Dear colleague,

Your potassium atom starts on the end site of a one-dimensional optical lattice, and the bond that joins this site to the rest is adjustable. How does the probability of finding the atom there respond when you change the first bond, the hopping in the rest of the lattice, or the energy of the end site? For each of five changes I first reason out the sign and rough size of the effect and then calculate it.

## The model and its solution

I take a single atom, one orbital per site, nearest-neighbour hopping, no loss or dephasing, and a lattice with no far end and with zero site energy for $n\ge1$:

$$H=\varepsilon|0\rangle\langle0|-v\big(|0\rangle\langle1|+|1\rangle\langle0|\big)-J\sum_{n\ge1}\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big).$$

Here $v,J>0$, and the band of the chain is $|E|\le2J$. The survival amplitude is $a(t)=\langle0|e^{-iHt/\hbar}|0\rangle$ and the survival probability is $P=|a|^2$. I write $r=v/J$, $\delta=\varepsilon/J$, $x=E/J$ and $\tau=Jt/\hbar$. The reference setting has $\varepsilon=0$ and the assumed values $J/h$ = 100 Hz and $r$ = 0.4, so that $\hbar/J$ = 1.59 ms. All numbers below belong to this model.

Let $G(z)=\langle0|(z-H/J)^{-1}|0\rangle$, and let $\lambda(z)$ be the corresponding element on site 1 for the chain without site 0. Removing the first site of that chain leaves an identical chain, so $\lambda=1/(z-\lambda)$. Eliminating the chain gives

$$G(z)=\frac{1}{z-\delta-r^2\lambda},\qquad z=\lambda+\frac1\lambda .\tag{1}$$

The physical sheet has $|\lambda|<1$, because $\lambda$ must vanish at large $z$; continuation through the band leads to $|\lambda|>1$. Just above the band, $\lambda=(x-i\sqrt{4-x^2})/2$. The bare chain therefore has on site 1 the density of states $\rho_1(x)=\sqrt{4-x^2}/2\pi$, and the initial state is spread over the band with the density $\rho=-\mathrm{Im}\,G/\pi$:

$$\rho(x)=\frac{r^2}{2\pi}\frac{\sqrt{4-x^2}}{D(x)},\qquad D=\Big(x-\delta-\frac{r^2x}{2}\Big)^2+\frac{r^4(4-x^2)}{4}.\tag{2}$$

At $\delta=0$ the denominator reduces to $D=(1-r^2)x^2+r^4$. By (1), the poles of $G$ satisfy

$$(1-r^2)\lambda^2-\delta\lambda+1=0,\qquad z=\delta+r^2\lambda .\tag{3}$$

For $\delta=0$ and $r\ne1$ this gives $\lambda^2=1/(r^2-1)$, and hence $dz/d\lambda=2-r^2$. The pole energies and their common residue $Z=(1-r^2\,d\lambda/dz)^{-1}$ are

$$E_\pm=\pm\frac{v^2}{\sqrt{v^2-J^2}},\qquad Z=\frac{2-r^2}{2(1-r^2)}.\tag{4}$$

For $v^2>2J^2$ the poles have $|\lambda|<1$ and are two bound states, with amplitudes proportional to $(-\lambda)^n$ along the chain. For $J^2<v^2<2J^2$ they are real but have $|\lambda|>1$, so they give no normalizable state. For $v<J$ they are imaginary, and the lower one, $E=-i\Gamma/2$, is a resonance of width

$$\Gamma=\frac{2v^2}{\sqrt{J^2-v^2}}.\tag{5}$$

In the absence of bound states the amplitude is

$$a=\int_{-2}^{2}\rho(x)\,e^{-ix\tau}\,dx .\tag{6}$$

For $\delta=0$, $r<1$ and $t>0$, I push the path into the lower half-plane. It picks up the resonance and leaves two vertical legs attached to the band edges, whose contributions are complex conjugates:

$$a=Z\,e^{-\Gamma t/2\hbar}+b,\qquad b=2\,\mathrm{Re}\Big[ie^{-2i\tau}\int_0^\infty\rho(2-iy)\,e^{-y\tau}\,dy\Big].\tag{7}$$

At large $\tau$ the integral is governed by small $y$, where $\sqrt{4-x^2}\simeq2\sqrt{iy}$ and $D\simeq(2-r^2)^2$. Therefore

$$b\simeq\frac{r^2}{(2-r^2)^2}\,\frac{\cos(2\tau-3\pi/4)}{\sqrt{\pi\tau^3}},\qquad P_{\rm env}=\frac{r^4}{\pi(2-r^2)^4\,\tau^3}.\tag{8}$$

This term outlasts the exponential, so at late times $P$ oscillates under the envelope $P_{\rm env}\propto t^{-3}$. For $r\ge1$ the path crosses no pole, and (8) gives the late-time form of the whole band integral, provided $r^2\ne2$.

In the reference setting the lifetime is $\hbar/\Gamma$ = 4.56 ms and $Z$ = 1.10. I choose a probe time $t_0$ = 10 ms, at which the pole term alone gives $P$ = 0.134 and the full integral (6) gives 0.133. The squared pole term drops below $P_{\rm env}$ at 88.9 ms, where both equal 4.1 × 10⁻⁹.

For the reasoning I use the golden rule,

$$\Gamma_{\rm GR}=\frac{2\pi v^2}{J}\rho_1(\delta)=\frac{v^2}{J}\sqrt{4-\delta^2},\tag{9}$$

which at $\delta=0$ is the leading term of (5) for small $r$. Each change below starts from the reference setting.

## 1. Strengthen the first bond a little

Multiply $v$ by 1.1 at fixed $J$.

**Reasoning.** The golden-rule rate is proportional to $v^2$, so $\Gamma$ should rise by about 21% and $P(t_0)$ should fall. The tail should respond in the opposite sense. It comes from states at the band edges, a distance $2J$ from the level, and perturbation theory gives these states a weight on site 0 proportional to $r^2$. The tail amplitude is proportional to that weight, so the envelope should grow as $v^4$, by a factor of about 1.46.

**Calculation.** Differentiating (5) and (8) gives

$$\frac{\partial\ln\Gamma}{\partial\ln v}=2+\frac{r^2}{1-r^2},\qquad \frac{\partial\ln P_{\rm env}}{\partial\ln v}=4+\frac{8r^2}{2-r^2}.$$

Both slopes exceed the reasoned powers for $0<r<1$. For the finite step, $\Gamma$ rises by 23.5% and $P(t_0)$ falls to 0.0826, while the envelope is multiplied by 1.58. The stronger bond thus leaves less probability on the end site at $t_0$ and more at late times.

## 2. Speed up the rest of the lattice

Multiply $J$ by 1.1 at fixed $v$.

**Reasoning.** A larger $J$ carries the atom away faster once it is in the chain, but the rate of entering the chain is set by $v^2$ and by the density of states on site 1. The unit weight of that site is now spread over a wider band, and the density per unit energy at the centre, $1/\pi J$, is smaller. You should therefore see slower decay, with $\Gamma$ lower by about 9.1%. The tail at a fixed time loses four powers of $J$ through $r^4$ and three through $\tau^{-3}$, so it should be multiplied by about 0.513.

**Calculation.** At fixed $v$ and $t$,

$$\frac{\partial\ln\Gamma}{\partial\ln J}=-\frac{1}{1-r^2},\qquad \frac{\partial\ln P_{\rm env}}{\partial\ln J}=-7-\frac{8r^2}{2-r^2}.$$

The finite step lowers $\Gamma$ by 10.6%, raises $P(t_0)$ to 0.163, and multiplies the envelope by 0.483.

The slopes of $\ln\Gamma$ with respect to $\ln v$ and $\ln J$ add up to 1, since scaling both hoppings together rescales the time. If your adjustment multiplies both by the same factor, $\Gamma$ is multiplied by that factor: the gain from the bond outweighs the loss from the wider band.

## 3. Shift the end site

Keep $v$ and $J$, and move the level from the band centre to $\delta$ = 1.

**Reasoning.** The sign of the shift cannot matter. The substitution $|n\rangle\to(-1)^n|n\rangle$ turns $H(\varepsilon)$ into $-H(-\varepsilon)$, which conjugates $a$ and leaves $P$ unchanged. There is thus no linear response to $\varepsilon$.

The density of states per site of an infinite chain, $1/(\pi\sqrt{4-x^2})$, rises towards the band edges. The atom, however, enters the chain at its end, where the standing waves $\sin kn$, with $x=-2\cos k$, carry the relative weight $2\sin^2k=(4-x^2)/2$. The product of these two factors is $\rho_1$, which falls towards the edges. The decay should slow down, and (9) predicts a reduction of $\Gamma$ by 13.4%.

**Calculation.** For $\delta^2<4(1-r^2)$ the roots of (3) are complex conjugates with $|\lambda|^2=1/(1-r^2)>1$, so there is no bound state and (6) applies. With $Z$ as defined in (4), the lower pole lies at

$$E=Z\varepsilon-\frac i2\Gamma(\varepsilon),\qquad \Gamma(\varepsilon)=\Gamma(0)\sqrt{1-\frac{\delta^2}{4(1-r^2)}}.$$

Since $Z>1$, the resonance sits farther from the band centre than the bare level, at $\mathrm{Re}\,E/h$ = 110 Hz. Its width falls by 16.2%, and $P(t_0)$ rises to 0.188.

In each of these three changes the golden rule gives the sign of the response and underestimates its size:

| Change | Change of $\Gamma$, golden rule | Change of $\Gamma$, pole | $P(t_0)$ from (6) |
|---|---|---|---|
| None | 0 | 0 | 0.133 |
| Stronger first bond | +21.0% | +23.5% | 0.0826 |
| Faster chain | -9.1% | -10.6% | 0.163 |
| Shifted end site | -13.4% | -16.2% | 0.188 |

## 4. Make the first bond equal to the others

Return to $\varepsilon=0$ and raise $v$ to $J$. The width (5) and the residue $Z$ both diverge in this limit, so I measure the response by the dwell time $T=\int_0^\infty P\,dt$, which equals $\hbar/\Gamma$ for a pure exponential $P=e^{-\Gamma t/\hbar}$.

**Reasoning.** The golden rule suggests that $T$ falls to $\hbar/2J$, but the finite band sets a floor. Because $P$ is even in $t$, Parseval's theorem applied to (6) expresses $T$ through $\rho^2$. The Cauchy–Schwarz inequality, for a density of unit weight on an interval of length 4, then gives

$$T=\frac{\pi\hbar}{J}\int_{-2}^{2}\rho^2\,dx\;\ge\;\frac{\pi\hbar}{4J}.\tag{10}$$

Expect $T$ to fall from its reference value of 5.39 ms, but to stay above 1.25 ms and so above the golden-rule value of 0.796 ms.

**Calculation.** At $r=1$ we have $D=1$, so $\rho$ is the semicircle $\rho_1$ and $G$ has no pole. Putting $x=2\cos k$ in (6) gives Poisson's integral for the Bessel function, which I write as $\mathcal J_m$ for order $m$:

$$a(t)=\frac2\pi\int_0^\pi\sin^2k\;e^{-2i\tau\cos k}\,dk=\frac{\mathcal J_1(2Jt/\hbar)}{Jt/\hbar}.$$

There is no exponential term. The end site is first empty at 3.05 ms and then shows revivals under the late-time envelope $1/\pi\tau^3$, which is 448 times the reference envelope. Equation (10) gives $T=8\hbar/3\pi J$ = 1.35 ms, shorter than the reference value by a factor of 3.99.

## 5. Make the first bond the strongest

Keep $\varepsilon=0$ and raise $v$ past $J$, up to $r$ = 2.

**Reasoning.** For $v\gg J$, sites 0 and 1 form a dimer with levels $\pm v$ outside the band. These levels have no chain states of equal energy to decay into, and the atom oscillates with $P\simeq\cos^2(vt/\hbar)$. The response of $T$ to $v$ must therefore change sign on the way. At $r$ = 2, repulsion from the band should push the two levels outwards, so that $P$ oscillates faster than $2v/h$ = 400 Hz. Leakage into the chain should bring its mean below the dimer value of 1/2.

**Calculation.** Differentiating (10) under the integral at $r=1$ gives

$$\frac{dT}{dr}=\frac{\hbar}{\pi J}\int_{-2}^2(4-x^2)(x^2-1)\,dx=-\frac{32\hbar}{15\pi J}.$$

Thus $\partial\ln T/\partial\ln v=-4/5$: at the uniform lattice a stronger bond still shortens the stay. For $1<r<\sqrt2$, with $x_p=r^2/\sqrt{r^2-1}$, the denominator is $D=(r^2-1)(x_p^2-x^2)$, and partial fractions give

$$T=\frac{\hbar}{4\pi J(r^2-1)}\left[\frac{x_p^2+4}{2x_p}\ln\frac{x_p+2}{x_p-2}-2\right].$$

Numerical minimization places the reversal at $r$ = 1.16, where $T$ = 1.26 ms, which is 1.0% above the floor in (10).

As $r\to\sqrt2$ the poles reach the band edges, $x_p\to2$, and $T$ diverges logarithmically. At this threshold $\rho=1/(\pi\sqrt{4-x^2})$, so $a=\mathcal J_0(2\tau)$ and the late-time envelope of $P$ is $1/\pi\tau$.

The figure compares the dwell time (10) with the golden-rule estimate $\hbar/\Gamma_{\rm GR}$ as the first bond grows, at $\varepsilon=0$ and $J/h$ = 100 Hz. The two are close for a weak bond, but the estimate keeps falling as $1/r^2$ and passes through the floor $\pi\hbar/4J$. The full result turns just above that floor, at $r$ = 1.16, and rises steeply as $r$ approaches $\sqrt2$, beyond which the bound states appear.

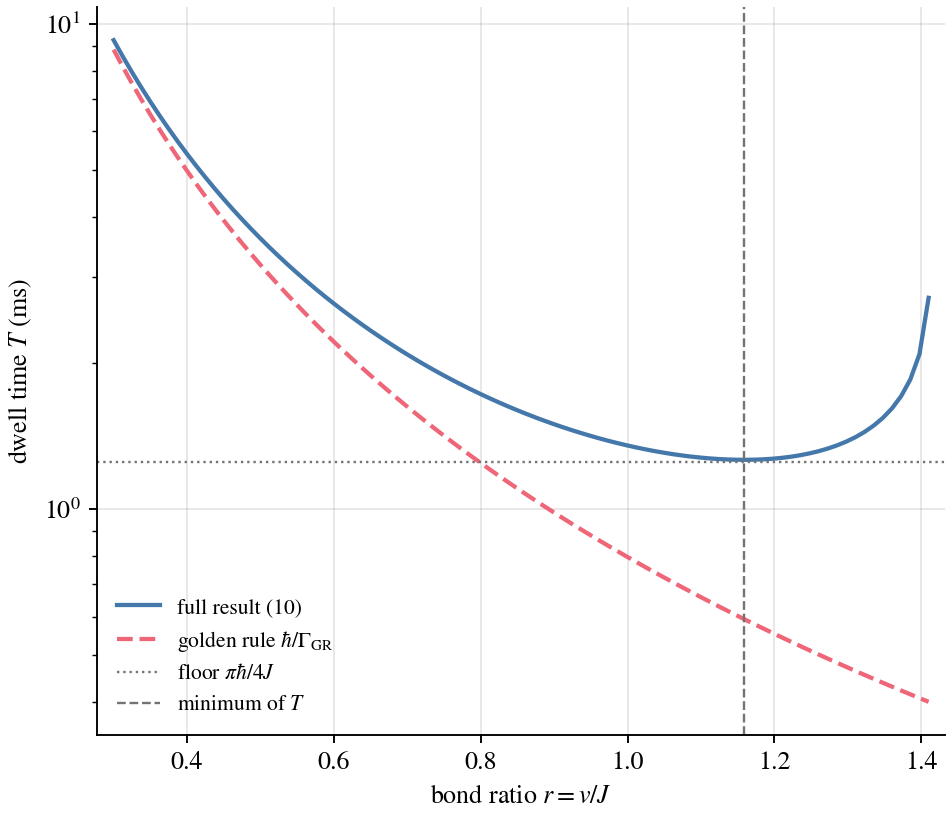

Beyond the threshold the two bound states add their terms to (6). The band integral dies away according to (8), leaving

$$a\to2Z\cos\frac{E_+t}{\hbar},\qquad \overline P=2Z^2=\frac12\left(\frac{r^2-2}{r^2-1}\right)^2,$$

where the bar denotes the long-time average. By (4), $E_+>v$ and $Z<1/2$, which confirms both reasoned inequalities. At $r$ = 2, $P$ oscillates at $2E_+/h$ = 462 Hz between 0 and 0.444, with a mean of 0.222. The probability that the atom escapes down the lattice is the weight of the band, $1-2Z=1/(r^2-1)$ = 0.333. With the remaining probability, 0.667, your atom stays bound to the end of the lattice by the same bond that released it at weaker coupling.